# Over-relaxation of germanium and reverse-graded SiGe on silicon

## Result

Consider a Ge or SiGe surface layer on a (001) silicon substrate. Let $a_{\rm Si}$ be the lattice parameter of the substrate, $a_L$ that of the layer material when free of stress, and $a_\parallel$ the lattice parameter of the layer in the plane, equal along both in-plane directions. All three refer to the same temperature. The misfit $f$, the residual in-plane strain $e$ and the relaxation $R$ relative to silicon are defined by

$$f=\frac{a_L-a_{\rm Si}}{a_{\rm Si}},\qquad e=\frac{a_\parallel-a_L}{a_L},\qquad R=\frac{a_\parallel-a_{\rm Si}}{a_L-a_{\rm Si}}. \tag{1}$$

Tension counts as positive. A layer coherent with silicon has $R=0$, and a layer free of stress has $R=1$. For $f>0$,

$$R=1+e\,\frac{1+f}{f}. \tag{2}$$

The excess $R-1$ has the sign of $e$. A tensile surface layer therefore has $R$ above 100% and is called over-relaxed.

In a reverse-graded stack the Ge fraction falls from 1 in a germanium buffer to $x$ at the surface, with $0<x<1$. Let $R_0$ be the relaxation of the buffer, and let $\rho$, between 0 and 1, be the fraction of the mismatch to the buffer that the surface layer has relieved. Under the premises below, the surface layer has

$$R=R_0\left[1+(1-\rho)\,\frac{1-x}{x}\right]. \tag{3}$$

On a tensile buffer this gives $R\ge R_0>1$, and further relief of the mismatch lowers $R$.

## Premises and reference state

Equation (2) follows from the definitions. Equation (3) and the temperature responses rest on four premises, which define the model.

1. The substrate is flat and unstrained.
2. The registry between layer and substrate is set at a lock-in temperature $T_r$, at which the pure Ge layer is free of stress. Afterwards no dislocation moves, so $a_\parallel$ varies with temperature in proportion to $a_{\rm Si}$.
3. The expansion coefficients $\alpha=d\ln a/dT$ of Si and Ge are independent of temperature.
4. The stress-free lattice parameter of $\mathrm{Si}_{1-x}\mathrm{Ge}_x$ obeys Vegard's law, $a_x=(1-x)\,a_{\rm Si}+x\,a_{\rm Ge}$, at every temperature.

The reference state is pure Ge on Si, observed at $T_0$ = 293 K with a thermal tensile strain $e_0$ = 0.15%. The misfit of Ge at $T_0$ is an assumed parameter, $f_0$ = 4.2%. The expansion coefficients are 5.7 ppm/K for Ge and 2.6 ppm/K for Si (compiled values at this temperature, Kaye and Laby Online, NPL). Their difference is $\Delta\alpha$ = 3.1 ppm/K. The results below depend on the assumed misfit and on the premises, and are those of the model.

Equation (2) gives the reference relaxation $R_0$ = 103.72%.

## Question and answer

In which direction, and by how much, does $R$ of the surface layer move under each of the following changes?

1. The lock-in temperature is raised by $\delta T$ = 100 K.
2. The observation temperature is raised by the same $\delta T$.
3. The Ge is replaced by an alloy with $x$ = 0.8, and the strain is held at $e_0$.
4. The Ge is replaced by the same alloy, free of stress at the original $T_r$.
5. The same alloy is added coherently on top of the Ge, so that $\rho=0$.
6. The alloy of change 5 relieves an assumed fraction $\rho$ = 0.9 of its mismatch to the Ge before lock-in.
7. The grading of change 6 is turned round: the alloy starts from the silicon lattice and relieves the same fraction of its mismatch to silicon.

The table gives the change $\Delta R$ in percentage points, first as estimated by reasoning and then as calculated.

| Change | Starting state | Estimated $\Delta R$ | Calculated $\Delta R$ | New $R$ (%) | New $e$ (%) |
|---|---|---|---|---|---|
| 1. Hotter lock-in | reference | +0.74 | +0.77 | 104.49 | 0.181 |
| 2. Hotter observation | reference | -0.74 | -0.79 | 102.93 | 0.119 |
| 3. Alloy, same strain | reference | +0.89 | +0.89 | 104.61 | 0.150 |
| 4. Alloy, same lock-in | reference | 0 | 0 | 103.72 | 0.121 |
| 5. Coherent alloy on Ge | reference | +25.89 | +25.93 | 129.65 | 0.964 |
| 6. Partial relief | change 5 | -22.50 | -23.34 | 106.31 | 0.205 |
| 7. Forward grading | change 6 | -12.50 | -12.97 | 93.35 | -0.216 |

Each non-zero estimate has the sign of the calculated change and lies within a tenth of it.

## Proof

### Relaxation and strain

Define the in-plane offset of the layer from the substrate as $m=a_\parallel/a_{\rm Si}-1$. The definitions (1) give $a_\parallel=a_L(1+e)$ and $a_L=a_{\rm Si}(1+f)$. Hence

$$1+m=(1+f)(1+e),\qquad R=\frac{m}{f}. \tag{4}$$

Expanding the product gives $m=f+e(1+f)$, and division by $f$ proves (2). Its inverse, $e=(R-1)f/(1+f)$, returns the strain from a known relaxation. The two response coefficients are

$$\left(\frac{\partial R}{\partial e}\right)_f=\frac{1+f}{f},\qquad \left(\frac{\partial R}{\partial f}\right)_e=-\frac{e}{f^2}. \tag{5}$$

More tension raises $R$. More misfit at a fixed tension lowers it. In the reference state the first coefficient is 24.8, so a strain appears in $R$ magnified by that factor.

Equation (2) can also be written $R-1=e/f+e$. The estimates drop the last term and treat successive strains as additive, which leaves the rule

$$R-1\approx\frac{e}{f}. \tag{6}$$

### Thermal strain

Integrating premise 3 for both crystals gives the misfit of Ge at any temperature:

$$1+f_{\rm Ge}(T)=(1+f_0)\exp[\Delta\alpha\,(T-T_0)]. \tag{7}$$

By premise 2 the offset $m$ keeps the value it had at lock-in. The Ge is free of stress there, so $m=f_r$, where $f_r=f_{\rm Ge}(T_r)$. Equations (4) and (7) then give

$$1+e(T)=\exp[\Delta\alpha\,(T_r-T)],\qquad R(T)=\frac{f_r}{f_{\rm Ge}(T)}. \tag{8}$$

Since $\Delta\alpha>0$, cooling below $T_r$ leaves the Ge in tension. The reference strain fixes $T_r-T_0=\ln(1+e_0)/\Delta\alpha$ = 484 K, so the model has $T_r$ = 777 K and $f_r$ = 4.356%. The reference relaxation is the ratio of the misfit at lock-in to the misfit at observation, $R_0=f_r/f_0$.

### Reverse grading

By premise 4 the misfit of the alloy is $x f_{\rm Ge}(T)$ at every temperature. The relief fraction is defined at lock-in by

$$a_\parallel=a_{\rm Ge}-\rho\,(a_{\rm Ge}-a_x).$$

Dividing by $a_{\rm Si}$ at $T_r$ and subtracting 1 gives $m=f_r[1-\rho(1-x)]$. This offset survives cooling, while the misfit of the alloy becomes $xf_0$. Equation (4) yields

$$R=R_0\,\frac{1-\rho(1-x)}{x}.$$

The identity $1-\rho(1-x)=x+(1-\rho)(1-x)$ turns this into (3).

## The seven responses

### 1. Hotter lock-in

**Reasoning.** The layer cools through a longer interval and gains a tension of about $\Delta\alpha\,\delta T$ = 0.0310%. The misfit at $T_0$ is unchanged, so $R$ rises. Rule (6) predicts $\Delta R\approx\Delta\alpha\,\delta T/f_0$ = 0.74 points.

**Calculation.** By (8), $1+e$ is multiplied by $\exp(\Delta\alpha\,\delta T)$. Equation (2) is linear in $e$, so

$$\Delta R=\frac{1+f_0}{f_0}\,(1+e_0)\left[\exp(\Delta\alpha\,\delta T)-1\right],$$

which is 0.77 points.

### 2. Hotter observation

**Reasoning.** Warming the finished wafer takes back part of the thermal tension. It also raises the misfit, because Ge expands faster than Si. By (5) both effects lower $R$. Counting the loss of strain alone gives $\Delta R\approx-\Delta\alpha\,\delta T/f_0$ = -0.74 points.

**Calculation.** The offset stays at $f_r$, and by (7) the misfit becomes $f_2=f_{\rm Ge}(T_0+\delta T)$ = 4.232%. Then

$$\Delta R=\frac{f_r}{f_2}-\frac{f_r}{f_0}=-R_0\,\frac{f_2-f_0}{f_2},$$

which is -0.79 points. The fall is larger than the rise in change 1, by the factor $f_r/[(1+e_0)f_2]$ = 1.028. By (8), continued warming brings $R$ to 1 at $T=T_r$, with no motion of dislocations.

### 3. Alloy at the same strain

**Reasoning.** The same tension is now compared with a smaller misfit, $xf_0$, so $R$ rises. Rule (6) predicts $\Delta R\approx e_0/(xf_0)-e_0/f_0$.

**Calculation.** The term $e$ that rule (6) drops is the same before and after the change, and it cancels in the difference. The full result equals the estimate:

$$\Delta R=\frac{e_0}{f_0}\,\frac{1-x}{x},$$

which is 0.89 points. Of two layers with equal tension, the one with less germanium has the higher $R$.

### 4. Alloy at the same lock-in temperature

**Reasoning.** Dilution with silicon reduces the misfit by the factor $x$. It also brings the expansion of the layer closer to that of the substrate, so the thermal strain falls by about the same factor. The ratio $e/f$ should stay as it was.

**Calculation.** The alloy is free of stress at $T_r$, so $m=xf_r$. Its misfit at $T_0$ is $xf_0$, and

$$R=\frac{xf_r}{xf_0}=R_0.$$

The response is zero for every $x$, although the strain falls from 0.15% to 0.121%. Changes 3 and 4 alter the composition equally. They differ in the quantity held fixed, which must therefore be stated with any composition response.

### 5. Coherent alloy on the germanium

**Reasoning.** The alloy is stretched to the in-plane lattice of the buffer. This adds a tension of about $(1-x)f_0$ to $e_0$, and $R$ rises. Division by the misfit $xf_0$ gives a contribution $(1-x)/x$, which comes on top of the rise found in change 3. The sum is 25.89 points.

**Calculation.** The alloy inherits the offset $m=f_r$. Equation (3) with $\rho=0$ gives $R=R_0/x$, so

$$\Delta R=R_0\,\frac{1-x}{x},$$

which is 25.93 points. The alloy has relieved none of its mismatch to the buffer, yet its relaxation relative to silicon is 129.65%. The numerator of $R$ in (1) is that of the buffer, and the whole rise comes from the smaller denominator.

### 6. Partial relief of the alloy

**Reasoning.** Relief of tension shrinks $a_\parallel$ towards $a_x$, and thereby towards $a_{\rm Si}$. Thus $R$ falls as the layer relaxes. The strain removed is about $\rho(1-x)f_0$, so $\Delta R\approx-\rho(1-x)/x$ = -22.50 points.

**Calculation.** Equation (3) is linear in $\rho$, and

$$\Delta R=-\rho\,R_0\,\frac{1-x}{x},$$

which is -23.34 points. Complete relief, $\rho=1$, returns the layer to $R_0$, the state of change 4. The remaining excess separates into two terms:

$$R-1=(R_0-1)+R_0\,(1-\rho)\,\frac{1-x}{x}.$$

The first is thermal and amounts to 3.72 points. The second is due to unrelieved mismatch and amounts to 2.59 points. The two are equal at

$$\rho=1-\frac{x}{1-x}\,\frac{R_0-1}{R_0},$$

which is 0.856 for this alloy. Above that fraction the thermal term is the larger.

### 7. Forward grading

**Reasoning.** An alloy that starts from the silicon lattice approaches its stress-free parameter from below, so incomplete relief leaves compression. The unrelieved strain changes from about $+(1-\rho)(1-x)f_0$ to about $-(1-\rho)xf_0$. The difference is $-(1-\rho)f_0$, and rule (6) predicts $\Delta R\approx-(1-\rho)/x$ = -12.50 points.

**Calculation.** At lock-in the layer now has $a_\parallel=a_{\rm Si}+\rho\,(a_x-a_{\rm Si})$. Hence $m=\rho xf_r$ and $R=\rho R_0$. Subtracting (3) gives

$$\Delta R=-R_0\,\frac{1-\rho}{x},$$

which is -12.97 points. The layer ends in compression, with $R$ = 93.35%.

The forward-graded layer becomes over-relaxed when $\rho$ exceeds $1/R_0$ = 0.964, where its thermal tension outweighs the remaining compression. The reverse-graded layer on the tensile germanium buffer is over-relaxed for every $\rho$ from 0 to 1.

The curves of $R$ against $\rho$ for the two directions of grading meet only at complete relief, and they meet at $R_0$ = 103.72%, above the stress-free line. With the lock-in and observation temperatures held at their reference values, the reverse-graded layer approaches this point from above, more steeply for $x=1/2$ than for $x$ = 0.8. The forward-graded layer approaches it from below along a line that is the same for every $x$, and passes from compression to tension at $\rho$ = 0.964.

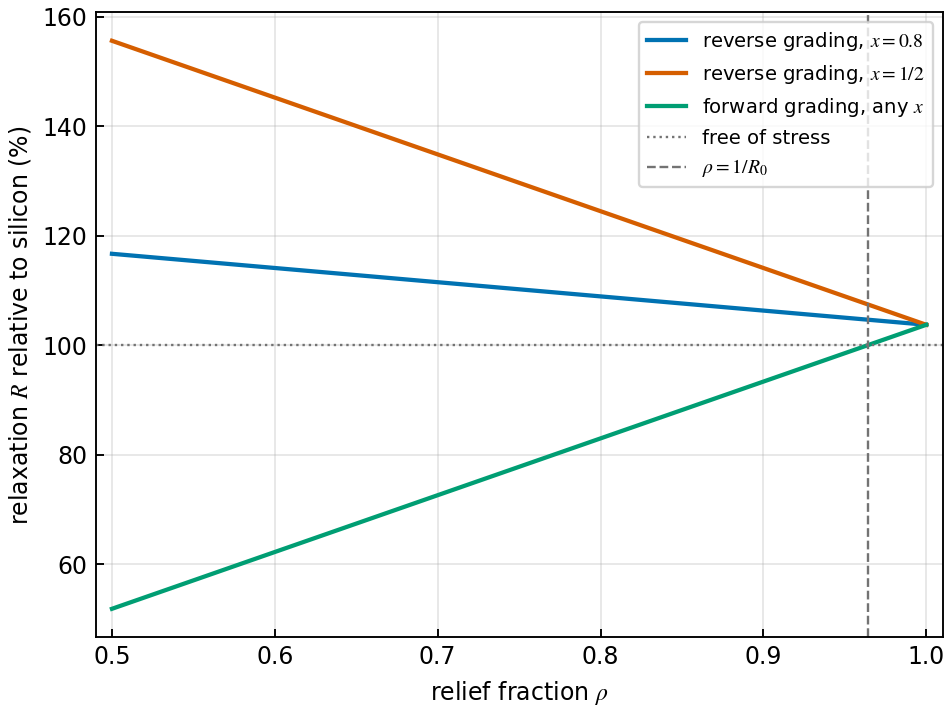

